\section*{1. Premises and conventions}

A fluid of $N$ identical particles of mass $m$ fills a cube of volume $V$ at temperature $T$. The pressure is $p$, the volume per particle is $v=V/N$, and $h=2\pi\hbar$ is Planck's constant.

\begin{itemize}
\item[(P1)] The particles move nonrelativistically. Each has $\nu\ge 1$ internal states of zero energy, which do not affect the forces. The particles are bosons ($\eta=+1$) or fermions ($\eta=-1$).
\item[(P2)] The potential energy is a sum of central pair terms,
\begin{equation}
U=\sum_{i<j}\varepsilon\,f(r_{ij}/\sigma). \label{eq:pair}
\end{equation}
The function $f$ is common to all substances compared. Their potentials differ in the energy $\varepsilon$ and the length $\sigma$.
\item[(P3)] $f(x)$ is smooth for $x>0$. It diverges as a positive multiple of $x^{-n}$ for $x\to0$ and decays as $x^{-n'}$ for $x\to\infty$, with $n>3$ and $n'>3$. Its derivatives follow the differentiated power laws. It has one zero and one well, and the conventions $f(1)=0$, $\min f=-1$ fix $\sigma$ and $\varepsilon$.
\item[(P4)] The boundaries are periodic, and each pair term includes its periodic images; their sum converges because $n'>3$. The fluid is in canonical equilibrium, with partition function $Z_N$, free energy $A=-k_{\mathrm B}T\ln Z_N$ and $p=-\partial A/\partial V$. The limit of $A/N$ for $N\to\infty$ at fixed $v$ exists and is differentiable in $v$.
\item[(P5)] Where we expand in powers of $h$, the state lies within one phase and the expansion is taken as asymptotic, locally uniformly in $T$ and $v$. It may be carried term by term, with the order of its remainder, through the trace, the limit $N\to\infty$ and the derivative with respect to $v$.
\end{itemize}

Reduced variables carry an asterisk:
\begin{equation}
T^*=\frac{k_{\mathrm B}T}{\varepsilon}=\frac1b,\quad
V^*=\frac{V}{\sigma^3},\quad
v^*=\frac{v}{\sigma^3},\quad
p^*=\frac{p\sigma^3}{\varepsilon},\quad
A^*=\frac{A}{\varepsilon}. \label{eq:red}
\end{equation}
Hence $A^*=-T^*\ln Z_N$ and $p^*=-\partial A^*/\partial V^*$. The reduced positions $\mathbf x_i=\mathbf r_i/\sigma$ form a vector $X$ with $3N$ components, and $\nabla$ is the gradient with respect to $X$. The reduced potential energy
\begin{equation}
W(X)=U/\varepsilon=\sum_{i<j}f(x_{ij})
\end{equation}
contains no parameter of the substance. The de Boer parameter is defined with $h$, and $q$ is its counterpart with $\hbar$:
\begin{equation}
\Lambda^*=\frac{h}{\sigma\sqrt{m\varepsilon}},\qquad q=\frac{\Lambda^*}{2\pi}. \label{eq:Lambda}
\end{equation}
The thermal wavelength $\lambda=h/\sqrt{2\pi m k_{\mathrm B}T}$ becomes, in units of $\sigma$,
\begin{equation}
\ell=\frac{\lambda}{\sigma}=\frac{\Lambda^*}{\sqrt{2\pi T^*}}=q\sqrt{2\pi b}. \label{eq:ell}
\end{equation}

\section*{2. Classical corresponding states}

The classical partition function is the phase-space integral of the Boltzmann factor, multiplied by $\nu^N/(N!\,h^{3N})$. Each of the $3N$ Gaussian momentum integrals gives $h/\lambda$. The substitution $\mathbf r_i=\sigma\mathbf x_i$ gives a factor $\sigma^{3N}$. Therefore
\begin{equation}
Z_N^{\mathrm{cl}}=\frac{\nu^N}{N!\,\ell^{3N}}\,Q_N,\qquad
Q_N(T^*,V^*)=\int e^{-bW(X)}\,dX, \label{eq:Zcl}
\end{equation}
where each $\mathbf x_i$ runs over a cube of volume $V^*$. Neither the integrand nor the domain of $Q_N$ contains $m$, $\varepsilon$ or $\sigma$ separately. By (P4) we may define
\begin{equation}
\phi(T^*,v^*)=\lim_{N\to\infty}\frac1N\ln\frac{Q_N}{N!},
\end{equation}
and the free energy per particle is
\begin{equation}
a^*_{\mathrm{cl}}=T^*\ln\frac{\ell^3}{\nu}-T^*\phi(T^*,v^*).
\end{equation}
The mass and the number of internal states sit in the first term, which is independent of $v^*$. They drop out of the pressure:
\begin{equation}
p^*=T^*\frac{\partial\phi}{\partial v^*}\equiv F_{\mathrm{cl}}(T^*,v^*). \label{eq:Fcl}
\end{equation}
This is the classical law of corresponding states. All substances with the same $f$ have the same function $F_{\mathrm{cl}}$.

Any state singled out by a condition on $F_{\mathrm{cl}}$ therefore has the same reduced coordinates for all these substances. If there is a critical point, where $\partial F_{\mathrm{cl}}/\partial v^*=\partial^2F_{\mathrm{cl}}/\partial v^{*2}=0$, then $T_c^*$, $v_c^*$ and $p_c^*$ are common numbers. So is the ratio
\begin{equation}
\frac{p_cv_c}{k_{\mathrm B}T_c}=\frac{p_c^*v_c^*}{T_c^*}.
\end{equation}
Dividing each variable in \eqref{eq:Fcl} by its critical value shows that $p/p_c$ is a common function of $T/T_c$ and $v/v_c$.

\section*{3. Quantum corresponding states}

In reduced positions the kinetic energy operator is $-(\hbar^2/2m\sigma^2)\nabla^2$. By \eqref{eq:Lambda}, $\hbar^2/(m\sigma^2\varepsilon)=q^2$. The Hamiltonian divided by $\varepsilon$ is thus
\begin{equation}
H^*=-\frac{q^2}{2}\nabla^2+W(X)=-\frac{\Lambda^{*2}}{8\pi^2}\nabla^2+W(X). \label{eq:H}
\end{equation}
The operator contains one parameter of the substance, $\Lambda^*$. Its boundary conditions contain $V^*$. The space on which it acts consists of the symmetric or antisymmetric functions of $N$ positions and $N$ internal labels, and is fixed by $N$, $\eta$ and $\nu$. The eigenvalues $E_\alpha^*$ and their multiplicities are therefore determined by $N$, $V^*$, $\Lambda^*$, $\eta$ and $\nu$. In
\begin{equation}
Z_N=\sum_\alpha e^{-bE_\alpha^*}
\end{equation}
the temperature enters through $b$. Taking the logarithm, the limit $N\to\infty$ and the volume derivative gives
\begin{equation}
p^*=F(T^*,v^*;\Lambda^*,\eta,\nu). \label{eq:Fqu}
\end{equation}
This is the quantum law of corresponding states, and it rests on (P1)--(P4). Substances with the same $f$ share a reduced equation of state if they also agree in $\Lambda^*$, $\eta$ and $\nu$. The mass enters \eqref{eq:Fqu} through $\Lambda^*$.

To separate the effect of $\Lambda^*$ from that of statistics, write $Z_N$ as a trace over unsymmetrised states, with the projector on the allowed states inserted. A permutation $\tau$ with $c$ cycles, fixed points included, has the sign $(-1)^{N-c}$. The projector is therefore $(1/N!)\sum_\tau\eta^{N-c}\,\tau$. The trace of $\tau$ over internal states is $\nu^c$, since the labels must agree within each cycle. With the kernel $K(X',X)=\langle X'|e^{-bH^*}|X\rangle$ of distinguishable particles,
\begin{equation}
Z_N=\frac1{N!}\sum_\tau\eta^{N-c}\nu^{c}Z_\tau,\qquad
Z_\tau=\int K(\tau X,X)\,dX. \label{eq:perm}
\end{equation}
The identity gives the direct term $Z_{\mathrm{id}}$. The other permutations give the exchange terms.

\section*{4. Expansion of the direct term}

Evaluate $Z_{\mathrm{id}}$ in plane waves $e^{iP\cdot X/q}$, where $P$ is a reduced momentum with $3N$ components. Define $w(X,P,b)$ by
\begin{equation}
\psi\equiv e^{-bH^*}e^{iP\cdot X/q}
=e^{iP\cdot X/q}\,e^{-b(P^2/2+W)}\,w, \label{eq:ansatz}
\end{equation}
so that $w=1$ at $b=0$. In a cube of side $L=V^{*1/3}$ the components of $P$ are spaced by $2\pi q/L$. By Poisson's summation formula, the sum of a Gaussian times a polynomial over this lattice differs from the integral by terms with a factor $e^{-\pi L^2/\ell^2}$ or a smaller one. These vanish faster than any power of $q$. To every order in $q$, then,
\begin{equation}
Z_{\mathrm{id}}=\frac{1}{(2\pi q)^{3N}}\iint e^{-b(P^2/2+W)}\,w\,dP\,dX. \label{eq:Zid}
\end{equation}

The function $\psi$ obeys the Bloch equation $\partial\psi/\partial b=-H^*\psi$. Insert \eqref{eq:ansatz}. Moving $\nabla$ through the two exponentials replaces it by $iP/q+D$, where $D=\nabla-b\,\nabla W$. The terms $P^2/2$ and $W$ cancel between the two sides, which leaves
\begin{equation}
\frac{\partial w}{\partial b}=iq\,P\cdot Dw+\frac{q^2}{2}D^2w. \label{eq:bloch}
\end{equation}
Put $w=\sum_{j\ge0}q^jw_j$, with $w_0=1$ and $w_{-1}=0$. Equal powers of $q$ give
\begin{equation}
\frac{\partial w_j}{\partial b}=iP\cdot Dw_{j-1}+\frac12D^2w_{j-2},\qquad
w_j\big|_{b=0}=0\quad(j\ge1). \label{eq:rec}
\end{equation}

\emph{First order.} Since $Dw_0=-b\nabla W$, we have $\partial w_1/\partial b=-ib\,P\cdot\nabla W$, and
\begin{equation}
w_1=-\frac{ib^2}{2}\,P\cdot\nabla W.
\end{equation}

\emph{Second order.} With $D^2w_0=b^2|\nabla W|^2-b\nabla^2W$,
\begin{equation}
\frac{\partial w_2}{\partial b}=\frac{b^2}{2}(P\cdot\nabla)^2W-\frac{b^3}{2}(P\cdot\nabla W)^2
+\frac{b^2}{2}|\nabla W|^2-\frac b2\nabla^2W.
\end{equation}
Integration from $0$ to $b$ gives
\begin{equation}
w_2=\frac{b^3}{6}(P\cdot\nabla)^2W-\frac{b^4}{8}(P\cdot\nabla W)^2
+\frac{b^3}{6}|\nabla W|^2-\frac{b^2}{4}\nabla^2W. \label{eq:w2}
\end{equation}

\emph{Momentum integral.} By induction in \eqref{eq:rec}, $w_j$ is a polynomial in $P$ with parity $(-1)^j$. The Gaussian weight is even, so all odd orders vanish from \eqref{eq:Zid}. The weight has the integral $(2\pi/b)^{3N/2}$, which combines with the prefactor to $\ell^{-3N}$. Its second moments are $\overline{P_\mu P_{\mu'}}=\delta_{\mu\mu'}/b$. The momentum average of \eqref{eq:w2} is
\begin{equation}
\overline{w_2}=\Big(\frac16-\frac18\Big)b^3|\nabla W|^2+\Big(\frac16-\frac14\Big)b^2\nabla^2W
=\frac{b^3}{24}|\nabla W|^2-\frac{b^2}{12}\nabla^2W. \label{eq:w2bar}
\end{equation}

\emph{Position integral.} Let $\langle\cdot\rangle$ denote the average with the classical weight $e^{-bW}/Q_N$. By (P3), $e^{-bW}$ vanishes faster than any power of the distance when two particles meet, while the derivatives of $W$ grow as powers. The averages therefore exist. Together with periodicity, this also makes the integral of $\nabla\cdot(e^{-bW}\nabla W)$ vanish. Hence
\begin{equation}
\langle\nabla^2W\rangle=b\,\langle|\nabla W|^2\rangle>0. \label{eq:parts}
\end{equation}
The two terms of \eqref{eq:w2bar} now combine to $-b^2\langle\nabla^2W\rangle/24$, and
\begin{equation}
Z_{\mathrm{id}}=\frac{Q_N}{\ell^{3N}}\Big[1-\frac{q^2b^2}{24}\langle\nabla^2W\rangle+O(q^4)\Big]. \label{eq:WK}
\end{equation}
This is the Wigner--Kirkwood expansion. Its first term, inserted in \eqref{eq:perm}, reproduces \eqref{eq:Zcl}.

\section*{5. A bound on the exchange terms}

For one free particle the kernel is the Fourier transform of the Gaussian momentum weight,
\begin{equation}
K_0(\mathbf x',\mathbf x)=\ell^{-3}\exp\big(-\pi|\mathbf x'-\mathbf x|^2/\ell^2\big), \label{eq:free}
\end{equation}
summed over periodic images. It is positive. For $N$ free particles the kernel $K_0^{(N)}$ is the product of $N$ such factors.

At fixed $N$ and $V^*$, (P3) gives $W$ a finite minimum $W_{\min}$. Trotter's product formula writes $e^{-bH^*}$ as the limit of $M$ alternating factors $e^{bq^2\nabla^2/2M}$ and $e^{-bW/M}$ for $M\to\infty$. The first kind has a positive kernel. The second lies between $0$ and $e^{-bW_{\min}/M}$. Therefore
\begin{equation}
0\le K(X',X)\le e^{-bW_{\min}}K_0^{(N)}(X',X). \label{eq:trotter}
\end{equation}

For free particles, $Z_\tau$ factorises over the cycles of $\tau$. A cycle of length $l$ chains $l$ kernels \eqref{eq:free} into the one-particle trace at inverse temperature $lb$. Because $\ell\propto\sqrt b$, this trace is $V^*/(l^{3/2}\ell^3)$, apart from image terms that vanish faster than any power of $q$. So
\begin{equation}
0\le Z_\tau\le e^{-bW_{\min}}\prod_{\text{cycles}}\frac{V^*}{l^{3/2}\ell^3}. \label{eq:exch}
\end{equation}
The right side is proportional to $\ell^{-3c}$, whereas $Z_{\mathrm{id}}$ grows as $\ell^{-3N}$ for $\ell\to0$. Every permutation other than the identity has $c\le N-1$. At fixed $T^*$ it follows that
\begin{equation}
Z_\tau/Z_{\mathrm{id}}=O\big(\ell^{3(N-c)}\big)=O(\Lambda^{*3}).
\end{equation}
Statistics therefore cannot contribute at order $\Lambda^{*2}$.

\section*{6. The leading correction to the equation of state}

Insert \eqref{eq:WK} in \eqref{eq:perm}, take the logarithm and use $q^2=\Lambda^{*2}/4\pi^2$:
\begin{equation}
A^*=A^*_{\mathrm{cl}}+\frac{\Lambda^{*2}}{96\pi^2T^*}\langle\nabla^2W\rangle+O(\Lambda^{*3}). \label{eq:A}
\end{equation}
By \eqref{eq:parts}, the correction raises the free energy.

Each pair contributes to $\nabla^2W$ twice, once through each partner, with the radial Laplacian $\Delta f=f''+2f'/x$. Let $g(x;T^*,v^*)$ be the classical pair distribution function. It is normalised so that the mean number of pairs with separation in $dx$ is $(N/2v^*)\,g\,4\pi x^2dx$ in the limit of large $N$. Then
\begin{equation}
\frac{\langle\nabla^2W\rangle}{N}\to\frac{4\pi}{v^*}\int_0^\infty g\,\Delta f\,x^2\,dx.
\end{equation}
By (P5), the free energy per particle is $a^*_{\mathrm{cl}}+\Lambda^{*2}a_1+O(\Lambda^{*3})$, with
\begin{equation}
a_1(T^*,v^*)=\frac{1}{24\pi T^*v^*}\int_0^\infty g\,\Delta f\,x^2\,dx. \label{eq:a1}
\end{equation}
Differentiation with respect to $v^*$ gives
\begin{equation}
p^*=F_{\mathrm{cl}}(T^*,v^*)+\Lambda^{*2}F_1(T^*,v^*)+O(\Lambda^{*3}),\qquad
F_1=-\frac{\partial a_1}{\partial v^*}. \label{eq:main}
\end{equation}
This holds under (P1)--(P5). The function $F_1$ is a classical average fixed by $f$, so it too is common to all the substances, whatever their $\eta$ and $\nu$. At equal $T^*$ and $v^*$, the reduced pressures of two substances differ in leading order by $F_1$ times the difference of their $\Lambda^{*2}$.

\section*{7. Second virial coefficient}

Define $B$ by $pv/k_{\mathrm B}T=1+B/v+\dots$ at low density. With the fugacity $\zeta$, the grand partition function is $1+Z_1\zeta+Z_2\zeta^2+\dots$. Its logarithm is $pV/k_{\mathrm B}T$, and $\zeta\,\partial/\partial\zeta$ of the logarithm is the mean particle number:
\begin{equation}
\frac{pV}{k_{\mathrm B}T}=Z_1\zeta+\Big(Z_2-\frac{Z_1^2}{2}\Big)\zeta^2+\dots,\qquad
N=Z_1\zeta+2\Big(Z_2-\frac{Z_1^2}{2}\Big)\zeta^2+\dots
\end{equation}
Subtract the two series and put $\zeta=N/Z_1$ in the quadratic term. This gives
\begin{equation}
B=-\lim_{V\to\infty}V\Big(\frac{Z_2}{Z_1^2}-\frac12\Big). \label{eq:Bdef}
\end{equation}
From \eqref{eq:perm}, $Z_1=\nu V^*/\ell^3$ and $Z_2=(\nu^2Z_{\mathrm{id}}+\eta\nu Z_{\mathrm{ex}})/2$, where $Z_{\mathrm{ex}}$ belongs to the transposition of the two particles.

For two particles in a large box, $W=f$ and $|\nabla W|^2=2f'^2$. The integral over the position of one particle gives $V^*$. Equations \eqref{eq:WK} and \eqref{eq:parts} then yield
\begin{equation}
Z_{\mathrm{id}}=\frac{V^*}{\ell^6}\Big[V^*+\int(e^{-bf}-1)\,d^3x
-\frac{q^2b^3}{12}\int e^{-bf}f'^2\,d^3x+O(q^4)\Big].
\end{equation}
The first term in the bracket cancels the $1/2$ in \eqref{eq:Bdef}. We adopt the convention $B^*=B/(2\pi\sigma^3/3)$ and put $d^3x=4\pi x^2dx$. The result is
\begin{equation}
B^*=B_0(T^*)+\Lambda^{*2}B_1(T^*)+B^*_{\mathrm{ex}}+O(\Lambda^{*4}), \label{eq:Bexp}
\end{equation}
with
\begin{equation}
B_0=3\int_0^\infty(1-e^{-bf})\,x^2\,dx, \label{eq:B0}
\end{equation}
\begin{equation}
B_1=\frac{b^3}{16\pi^2}\int_0^\infty e^{-bf}f'^2\,x^2\,dx
=\frac{b^2}{16\pi^2}\int_0^\infty e^{-bf}\,\Delta f\,x^2\,dx. \label{eq:B1}
\end{equation}
The first form shows that $B_1>0$. The second follows by parts from $x^2\Delta f=(x^2f')'$. It agrees with \eqref{eq:main}: at low density $g\to e^{-bf}$, and \eqref{eq:a1} gives $F_1\to(2\pi/3)\,T^*B_1/v^{*2}$.

The exchange part of $B/\sigma^3$ is $-\eta\,\ell^6Z_{\mathrm{ex}}/(2\nu V^*)$. Apply \eqref{eq:exch} with one cycle of length $2$ and with $W_{\min}\to-1$. Then \eqref{eq:ell} gives
\begin{equation}
|B^*_{\mathrm{ex}}|\le\frac{3}{2\pi}\,\frac{e^{b}\ell^3}{2^{5/2}\nu}
=\frac{3\,e^{1/T^*}\Lambda^{*3}}{32\,\pi^{5/2}\,\nu\,T^{*3/2}}. \label{eq:Bex}
\end{equation}

\section*{8. Boyle temperature}

The Boyle temperature $T_B$ is defined by $B(T_B)=0$. Consider first the classical coefficient. With $y=f/T^*$, differentiation of \eqref{eq:B0} gives
\begin{equation}
\frac{d}{dT^*}\big(T^*B_0\big)=3\int_0^\infty\big[1-(1+y)e^{-y}\big]x^2\,dx>0, \label{eq:mono}
\end{equation}
because $e^y>1+y$ for $y\ne0$. So $T^*B_0$ increases strictly with $T^*$.

For $T^*\to0$ the well drives $T^*B_0$ to $-\infty$, while the contribution of the region $f>0$ stays bounded. For $T^*\to\infty$, monotone convergence gives $T^*B_0\to3\int_0^\infty fx^2dx$, which is $+\infty$ because $n>3$. Hence $B_0$ has one zero $T_0^*$ and no other. It is the classical reduced Boyle temperature of every substance with the given $f$. At this zero, \eqref{eq:mono} implies $B_0'(T_0^*)>0$, where the prime on $B_0$ denotes $d/dT^*$.

Now put $T_B^*=T_0^*+\delta$ in \eqref{eq:Bexp} and expand about $T_0^*$. The condition $B^*=0$ reads $B_0'\,\delta+\Lambda^{*2}B_1=0$ in leading order. Thus
\begin{equation}
T_B^*=T_0^*-\kappa\,\Lambda^{*2}+O(\Lambda^{*3}),\qquad
\kappa=\frac{B_1(T_0^*)}{B_0'(T_0^*)}>0. \label{eq:TB}
\end{equation}
The leading quantum correction lowers the Boyle temperature for every $f$ that satisfies (P3). At fixed $\varepsilon$ and $\sigma$ the lowering is proportional to $1/m$. In the same linearisation, exchange shifts the zero by $-B^*_{\mathrm{ex}}/B_0'$. The ratio of this shift to the leading one has the magnitude
\begin{equation}
\rho=\frac{|B^*_{\mathrm{ex}}(T_0^*)|}{\Lambda^{*2}B_1(T_0^*)}, \label{eq:rho}
\end{equation}
which \eqref{eq:Bex} bounds from above.

\section*{9. Illustration: models of N$_2$ and CH$_4$}

Model both molecules as spherical particles that obey (P1)--(P5), with the assumed Lennard-Jones shape
\begin{equation}
f(x)=4\,(x^{-12}-x^{-6}),\qquad \Delta f=528\,x^{-14}-120\,x^{-8}.
\end{equation}
Put $z=4b$. The substitution $t=zx^{-12}$ gives, for $s>3$,
\begin{equation}
\int_0^\infty x^{2-s}e^{-zx^{-12}}dx=\frac1{12}\,z^{(3-s)/12}\,\Gamma\Big(\frac{s-3}{12}\Big). \label{eq:gam}
\end{equation}
Expand the attractive factor of $e^{-bf}$ as $e^{zx^{-6}}=\sum_jz^jx^{-6j}/j!$. The terms are positive, so they may be integrated one by one.

In \eqref{eq:B0}, the terms with $j\ge1$ are given by \eqref{eq:gam} with $s=6j$. The remaining part is $3\int_0^\infty(1-e^{-zx^{-12}})x^2dx$. Integration by parts turns it into $z^{1/4}\Gamma(3/4)=-z^{1/4}\Gamma(-1/4)/4$, which is the term $j=0$ of
\begin{equation}
B_0=-\frac14\sum_{j=0}^\infty\frac{z^{(2j+1)/4}}{j!}\,\Gamma\Big(\frac{2j-1}{4}\Big). \label{eq:B0s}
\end{equation}

In the second form of \eqref{eq:B1}, the two parts of $\Delta f$ need $s=6j+14$ and $s=6j+8$. Use $\Gamma(u+1)=u\,\Gamma(u)$ in the first sum, and replace $j$ by $j-1$ in the second. Both sums then contain $z^{(6j-11)/12}\,\Gamma((6j-1)/12)/(12\,j!)$, with the combined coefficient $44(6j-1)-120j=4(36j-11)$. With $b^2=z^2/16$,
\begin{equation}
B_1=\frac{1}{768\pi^2}\sum_{j=0}^\infty(36j-11)\,\frac{z^{(6j+13)/12}}{j!}\,\Gamma\Big(\frac{6j-1}{12}\Big). \label{eq:B1s}
\end{equation}

Summed through $j=40$, the series \eqref{eq:B0s} has its zero at $T_0^*=$ 3.4179, with the slope $B_0'=$ 0.2373. There \eqref{eq:B1s} gives $B_1=$ 0.04127. By \eqref{eq:TB}, $\kappa=$ 0.174. These four numbers belong to the shape $f$ and are the same for both models.

In the table the masses are given, and $\varepsilon$ and $\sigma$ are assumed round parameters. The results are therefore those of the two models. They follow from \eqref{eq:Lambda} and from \eqref{eq:TB} through order $\Lambda^{*2}$. The bound on $\rho$ uses $\nu=1$ in \eqref{eq:Bex}, so it covers every $\nu$ and both statistics.

\begin{center}
\begin{tabular}{lcc}
\hline
 & N$_2$ model & CH$_4$ model \\
\hline
$m$ (amu), given & 28 & 16 \\
$\varepsilon/k_{\mathrm B}$ (K), assumed & 95 & 150 \\
$\sigma$ (nm), assumed & 0.37 & 0.38 \\
$\Lambda^*$ & 0.229 & 0.235 \\
$T_B^*$, classical & 3.4179 & 3.4179 \\
$T_B^*$, corrected & 3.4088 & 3.4083 \\
Lowering $\kappa\Lambda^{*2}/T_0^*$ (\%) & 0.268 & 0.281 \\
$T_B$ (K), classical & 324.7 & 512.7 \\
$T_B$ (K), corrected & 323.8 & 511.2 \\
Upper bound on $\rho$ (\%) & 0.63 & 0.65 \\
\hline
\end{tabular}
\end{center}

The Boyle temperature of the CH$_4$ model is 1.58 times that of the N$_2$ model, while the reduced Boyle temperatures differ by 0.014\,\%. Two facts produce this agreement. First, the term in $\Lambda^{*2}$ lowers each value by less than one percent, and the exchange shift is less than one percent of that lowering. Second, the smaller mass of the CH$_4$ model is offset by its larger $\varepsilon\sigma^2$. Its $\Lambda^{*2}$, which is proportional to $1/(m\varepsilon\sigma^2)$, is 1.05 times that of the N$_2$ model. The two lowerings thus differ by less than a tenth, and the CH$_4$ model has the lower reduced Boyle temperature.

How far does the reduced Boyle temperature fall below its classical value as $\Lambda^*$ grows? The figure shows \eqref{eq:TB} through order $\Lambda^{*2}$ for the Lennard-Jones shape, a parabola with $\kappa=$ 0.174 that descends from $T_0^*=$ 3.4179 and is common to all substances with this $f$. The two models, marked at $\Lambda^*=$ 0.229 and 0.235, lie so close together on it that their values of $T_B^*$ differ far less from each other than from $T_0^*$.

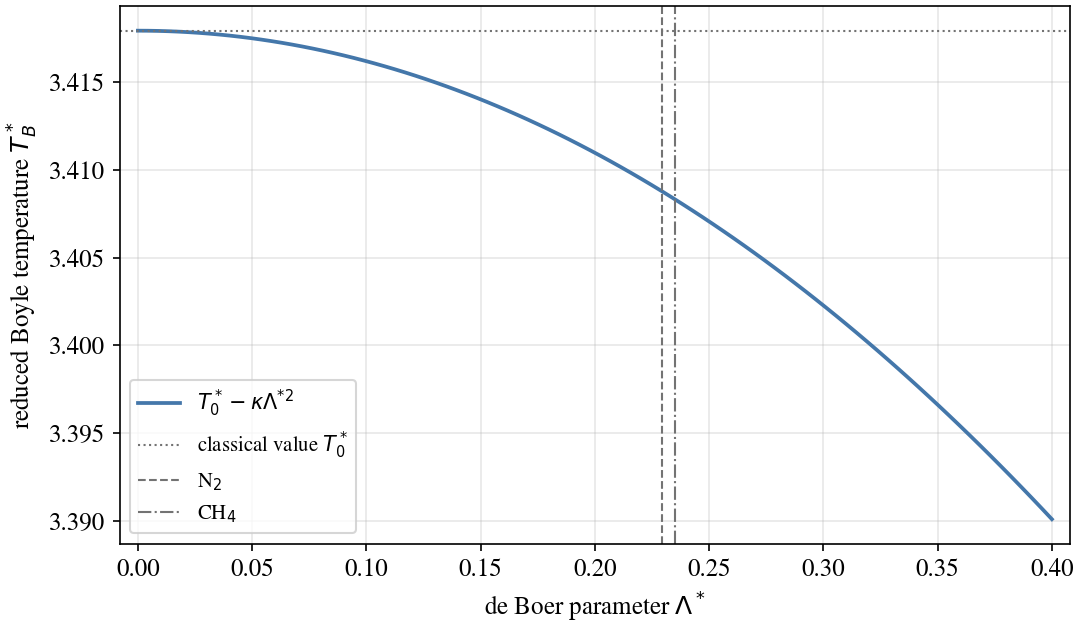

